\section*{Critical thickness of GeSn on relaxed Ge}

\subsection*{Problem}

An uncapped Ge$_{1-x}$Sn$_x$ layer with $x=0.1$ and thickness $h$ is grown coherently on thick, relaxed Ge(001). The compiled elastic constants of Ge (Råsander 2015) are $C_{11}=129$~GPa, $C_{12}=48$~GPa and $C_{44}=67$~GPa. Use the following model.

\begin{itemize}
\item Layer and substrate are linearly elastic and isotropic, both with the Voigt-averaged constants of Ge.
\item The assumed substrate lattice constant is $a=0.57$~nm. The layer's in-plane compressive strain has magnitude $f=sx$, with an assumed $s=0.15$.
\item One existing dislocation threads the layer on the $(111)$ plane. Its Burgers vector $\mathbf b=\pm\frac a2[10\bar1]$ has the sign that relieves compression. By gliding, it lays down an interface segment along $[1\bar10]$.
\item The segment's stress field is that of an infinite medium, cut off at the outer radius $h>b$ and at an inner radius $b/e$ that accounts for the core energy ($e$ is Euler's number). Lattice friction and surface-step energy are omitted.
\end{itemize}

(a) Derive the Matthews--Blakeslee critical thickness $h_c$. (b) Evaluate it. (c) Does the segment lengthen at $h=20$~nm, and up to which Sn fraction is that thickness stable?

\subsection*{Solution}

\paragraph{(a) Force balance.}
Let $G$ be the shear modulus and $\nu$ Poisson's ratio. With zero stress normal to the free surface, Hooke's law gives a biaxial stress of magnitude
\begin{equation}
\sigma=\frac{2G(1+\nu)}{1-\nu}\,f .
\end{equation}
Let $\varphi$ be the angle between glide plane and interface, and $B$ the angle between $\mathbf b$ and the in-plane direction perpendicular to the segment. The resolved shear stress is $\sigma\sin\varphi\cos B$. Advancing by $d\ell$, the thread sweeps an area $h\,d\ell/\sin\varphi$ with slip $b$. The work per length, or misfit force, is therefore
\begin{equation}
F=\sigma b h\cos B .
\end{equation}

Let $A$ be the angle between the segment and $\mathbf b$. Its screw part $b\cos A$ and edge part $b\sin A$ produce glide-plane shear stresses $Gb\cos A/(2\pi r)$ and $Gb\sin A/[2\pi(1-\nu)r]$ at distance $r$. The line tension, taken as the energy per length, is half the integral of stress times slip:
\begin{equation}
T=\frac{Gb^2}{4\pi}\left(\cos^2\!A+\frac{\sin^2\!A}{1-\nu}\right)\int_{b/e}^{h}\frac{dr}{r}
=\frac{Gb^2(1-\nu\cos^2\!A)}{4\pi(1-\nu)}\left[\ln\frac hb+1\right].
\end{equation}
Lengthening the segment lowers the energy when $F>T$. Setting $F=T$ cancels $G$:
\begin{equation}\label{eq:hc}
h_c=\frac{b\,(1-\nu\cos^2\!A)}{8\pi f(1+\nu)\cos B}\left[\ln\frac{h_c}{b}+1\right].
\end{equation}

\paragraph{(b) Numbers.}
The Voigt averages are
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3}=75~\mathrm{GPa},\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}{5}=56.4~\mathrm{GPa},
\end{equation}
so $\nu=(K-2G/3)/[2(K+G/3)]=0.199$. Further, $b=a/\sqrt2=0.403$~nm, $f=0.0150$ and $\sigma=2.53$~GPa. Projecting $\mathbf b$ on $[1\bar10]$ and $[110]$ gives $\cos A=\cos B=1/2$, with both angles taken acute.

With $u=h_c/b$, Eq.~\eqref{eq:hc} becomes
\begin{equation}
u-\kappa(\ln u+1)=0,\qquad
\kappa=\frac{1-\nu\cos^2\!A}{8\pi f(1+\nu)\cos B}=4.20.
\end{equation}
The left side is convex, negative at $u=1$ because $\kappa>1$, and positive at large $u$. Hence one root satisfies $h_c>b$. Solving numerically gives $u=15.8$, and the model's critical thickness is
\begin{equation}
h_c=15.8\times 0.403~\mathrm{nm}=6.4~\mathrm{nm}.
\end{equation}
There $F=T=3.25$~nN, using $1~\mathrm{GPa\,nm^2}=1~\mathrm{nN}$.

\paragraph{(c) The thicker layer.}
At $h=20$~nm, $F=10.2$~nN exceeds $T=4.24$~nN, so the segment lengthens and relieves strain. In this model $F$ is proportional to $x$ and $T$ is independent of it. The layer is therefore stable against this glide up to
\begin{equation}
x_{\max}=x\,\frac{T}{F}=0.042.
\end{equation}

How thick can the layer grow at a given Sn fraction before the segment lengthens? The plot shows $h_c$ from Eq.~\eqref{eq:hc} against $x$, with $s=0.15$, $b=0.403$~nm and $\nu=0.199$ held fixed; layers below the curve are stable against this glide. Because of the logarithm, $h_c$ falls somewhat faster than $1/x$, crossing $h=20$~nm at $x_{\max}=0.042$ and reaching 6.4~nm at $x=0.1$.

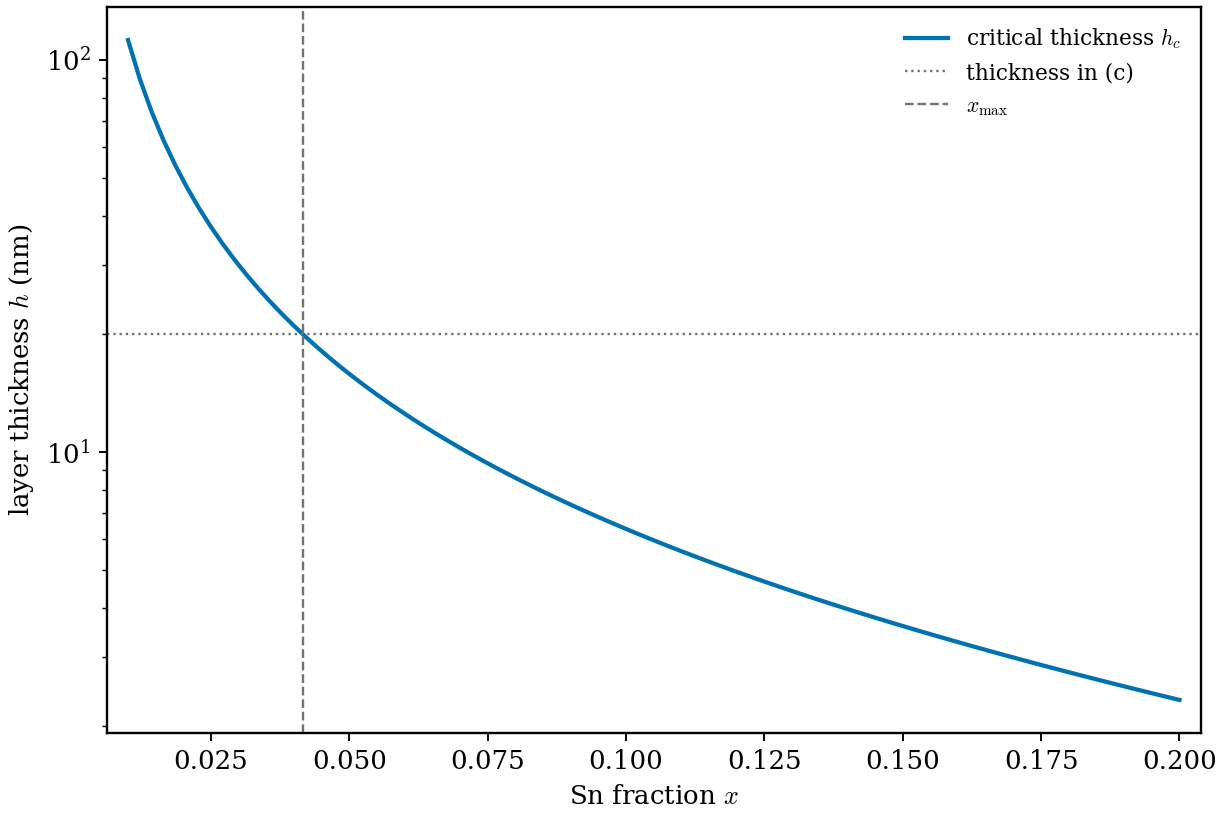

